Office hours: the electron tail above an inelastic threshold

Lecturer: Here is the problem. Electrons drift through a uniform model gas that stands in for nitrogen in a processing reactor. The reduced field is E/N = 100 Td, with 1 Td = 10⁻²¹ V m². The model has an assumed inelastic threshold U = 7 eV, and each inelastic collision costs exactly U. Above U the assumed cross sections are constant: σm = 1.2 × 10⁻¹⁹ m² for momentum transfer and σi = 6 × 10⁻²¹ m² for inelastic collisions.

(a) Derive the isotropic part f0 of the velocity distribution above U.
(b) Find the energy scale of its decay and the ratio f0(14 eV)/f0(7 eV).
(c) Compare the electrons that return to the tail after a collision with those that leave.
(d) Repeat (b) with σi proportional to u between 7 eV and 14 eV, starting from the same value at U and constant above 14 eV.

Student: I'd answer (b) in one line. An electron needs the distance (u − U)/(eE) to climb from U to u. It survives with probability exp(−Nσi(u − U)/(eE)). For 14 eV that gives 0.657. Why do more?

Lecturer: Your electron flies straight along the force. Elastic collisions turn it around, so it gains and loses energy many times on the way. We need an equation that contains both processes.

Premises first. The state is steady and uniform. Elastic collisions change direction but not energy. Inelastic scattering is isotropic, and σm includes the inelastic part of the loss of direction. Ionisation, attachment and collisions between electrons are left out. Let e be the elementary charge, m the electron mass, N the gas density, and let the force eE point along +z. With θ the angle between the velocity and z, we keep two terms:

f = f0(v) + f1(v) cos θ

The Boltzmann equation is (eE/m) ∂f/∂v_z = collision term, where

∂/∂v_z = cos θ ∂/∂v + (sin²θ/v) ∂/∂(cos θ)

The part proportional to cos θ gives

(1) (eE/m) df0/dv = −N σm v f1

For the isotropic part, average over all directions. The mean of cos²θ is 1/3 and that of sin²θ is 2/3, so the field side becomes (eE/m)[(1/3) df1/dv + 2f1/(3v)]. Without returning electrons,

(2) (eE/(3mv²)) d(v² f1)/dv = −N σi v f0

Student: Where does energy come in?

Lecturer: Put u = mv²/2, so d/dv = mv d/du. Then (1) and (2) read

f1 = −(eE/(N σm)) df0/du
(eE/3) d(u f1)/du = −N σi u f0

Insert the first into the second:

(3) d/du[(u/σm) df0/du] = 3 (N/(eE))² σi u f0

The left side is diffusion in energy, driven by the field. The right side is inelastic loss.

Student: That is second order with variable coefficients. You can't just write down an exponential.

Lecturer: Then write f0 = A(u) exp(−S(u)) and see what is left over. With p = u/σm and primes for d/du, (3) becomes

(pA′)′ − 2pS′A′ − (pS′)′A + pS′²A = 3 (N/(eE))² σi u A

For slowly varying cross sections and a steep exponential, the terms with S′² balance the loss:

S′ = (N/(eE)) (3 σm σi)^(1/2)

The positive root is the decaying branch. The terms with one S then require 2pS′A′ + (pS′)′A = 0, so A²pS′ is constant. Since pS′ is proportional to u (σi/σm)^(1/2), the answer to (a) is

(4) f0(u) ≈ C u^(−1/2) (σm/σi)^(1/4) exp(−S(u))
(5) S(u) = (N/(eE)) ∫ from U to u of (3 σm σi)^(1/2) du′

The constant C is fixed by the supply of electrons at U. The one term dropped is (pA′)′, and slow variation means that it is small against the loss term on the right.

Student: So my survival argument had the wrong slope?

Lecturer: Yes. Your exponent grows at the rate Nσi/(eE), while S grows at that rate times (3σm/σi)^(1/2). For our cross sections this factor is 7.75.

Student: Fine, numbers. Do I need the gas density?

Lecturer: No, N and E enter (5) through E/N alone. First,

eE/N = e × 100 Td = 1.00 × 10⁻¹⁹ eV m²

Next,

(3 σm σi)^(1/2) = (3 × 1.2 × 10⁻¹⁹ m² × 6 × 10⁻²¹ m²)^(1/2) = 4.65 × 10⁻²⁰ m²

With constant cross sections, S = κ(u − U), and the decay scale is

1/κ = (1.00 × 10⁻¹⁹ eV m²)/(4.65 × 10⁻²⁰ m²) = 2.15 eV

From 7 eV to 14 eV the exponent is

S = (14 eV − 7 eV)/(2.15 eV) = 3.25

The exponential factor is exp(−S) = 0.0386. The prefactor contributes (U/u)^(1/2) = 0.707. Their product is

f0(14 eV)/f0(7 eV) ≈ 0.0273

Student: The prefactor changes the answer noticeably. Why call the tail exponential at all?

Lecturer: Look at the number of electrons per unit energy. The volume element in velocity space is 4πv² dv, which is proportional to u^(1/2) du. So that number is proportional to u^(1/2) f0. With constant cross sections, the u^(1/2) cancels the u^(−1/2) in (4), and the energy distribution is proportional to exp(−κu) to this order. Its ratio between the two energies is the 0.0386 we found first.

Student: "To this order" is doing a lot of work. How do I know that the dropped term is small?

Lecturer: Calculate it. For constant cross sections A is proportional to u^(−1/2), and (pA′)′ divided by the loss term is 1/(4κ²u²). At U this is 0.0236, and it falls as u rises.

There is also a direct check. For constant cross sections (3) reduces to

d/du(u df0/du) = κ² u f0

Its decaying solution is the modified Bessel function K₀(κu). It gives

K₀(κ × 14 eV)/K₀(κ × 7 eV) = 0.0278

against 0.0273 from (4).

Student: I have another complaint. You kept two angular terms. What if f1 is larger than f0? Then f is negative for electrons moving against the force.

Lecturer: Test it. From the expression for f1 and K₀′ = −K₁,

f1/f0 = (3σi/σm)^(1/2) K₁(κu)/K₀(κu)

This is 0.443 at 7 eV and 0.416 at 14 eV. Both are below one, so f is positive in every direction at these energies. The truncation to two terms remains a premise of the result.

Student: And the electrons that lose energy don't vanish. One that starts at u + U lands at u, still in the tail.

Lecturer: That is part (c). The number per unit energy is proportional to u^(1/2) f0, and the collision frequency Nσi v is proportional to u^(1/2) σi. The loss at u is therefore proportional to u σi f0(u), and the return to u is proportional to (u + U) σi f0(u + U). With constant σi,

return/loss = (1 + U/u) K₀(κ(u + U))/K₀(κu)

Using the solution without return, this is 0.0555 at 7 eV and 0.0476 at 14 eV.

Student: Two points prove nothing about the energies in between.

Lecturer: Then bound it. The integrals are

K₀(z) = ∫ from 0 to ∞ of exp(−z cosh t) dt
K₁(z) = ∫ from 0 to ∞ of exp(−z cosh t) cosh t dt

Since cosh t > 1 for t > 0, K₁ exceeds K₀. Hence K₀ falls faster than exp(−z), and K₀(κ(u + U))/K₀(κu) is less than exp(−κU). The factor 1 + U/u is at most 2 in the tail. So for every u ≥ U,

return/loss < 2 exp(−κU) = 0.0773

Student: Would that survive a stronger field?

Lecturer: Double the field to 200 Td with the same cross sections. Then κ halves, and the ratio at threshold, calculated in the same way, becomes 0.286 instead of 0.0555. The neglect of return costs more because the tail is flatter.

Student: Part (d), then. If σi doubles by 14 eV, does the exponent double too?

Lecturer: No, because σi stands under a square root and rises gradually. Put σi(u) = σi(U) u/U, which reaches 1.20 × 10⁻²⁰ m² at 14 eV. Then (5) gives

S = κ ∫ from U to u of (u′/U)^(1/2) du′ = (2/3) κU [(u/U)^(3/2) − 1]

where κ is the value found with σi(U). Here κU = (7 eV)/(2.15 eV) = 3.25, and S = 3.97 replaces 3.25.

Student: And the prefactor is still (U/u)^(1/2)?

Lecturer: It gains a factor from (σm/σi)^(1/4). Together they give (U/u)^(1/2) (U/u)^(1/4) = (U/u)^(3/4) = 0.595. Therefore

f0(14 eV)/f0(7 eV) ≈ 0.595 × exp(−3.97) = 0.0113

Energy u runs from 7 eV to 14 eV in the plot of f0(u)/f0(U), with E/N = 100 Td, σm = 1.2 × 10⁻¹⁹ m² and σi(U) = 6 × 10⁻²¹ m² held fixed. Both tails from (4) fall far below your survival estimate, which uses constant σi. The tail with rising σi drops away from the one with constant σi more and more as u increases.

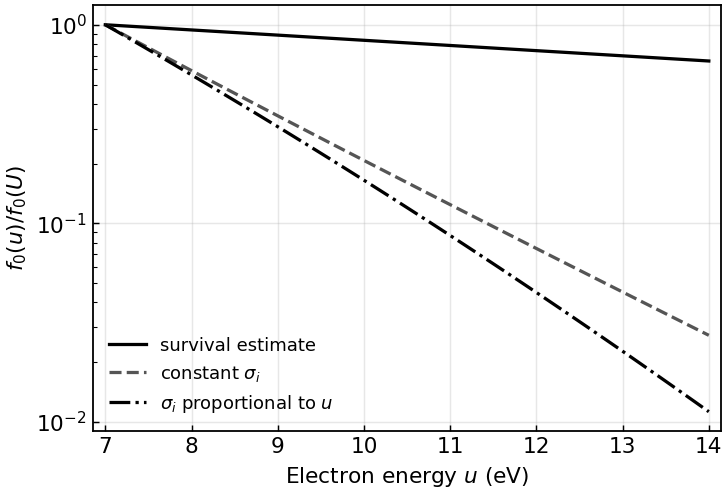

Student: So the answers for the model gas are a decay scale of 2.15 eV and a ratio of 0.0273 with constant σi, or 0.0113 with rising σi. The return stays below 0.0773 of the loss when σi is constant.

Lecturer: Yes. They follow from the assumed cross sections, so they describe this model gas. For another set of slowly varying cross sections, put σm(u) and σi(u) into (4) and (5), then check the dropped term and the return again.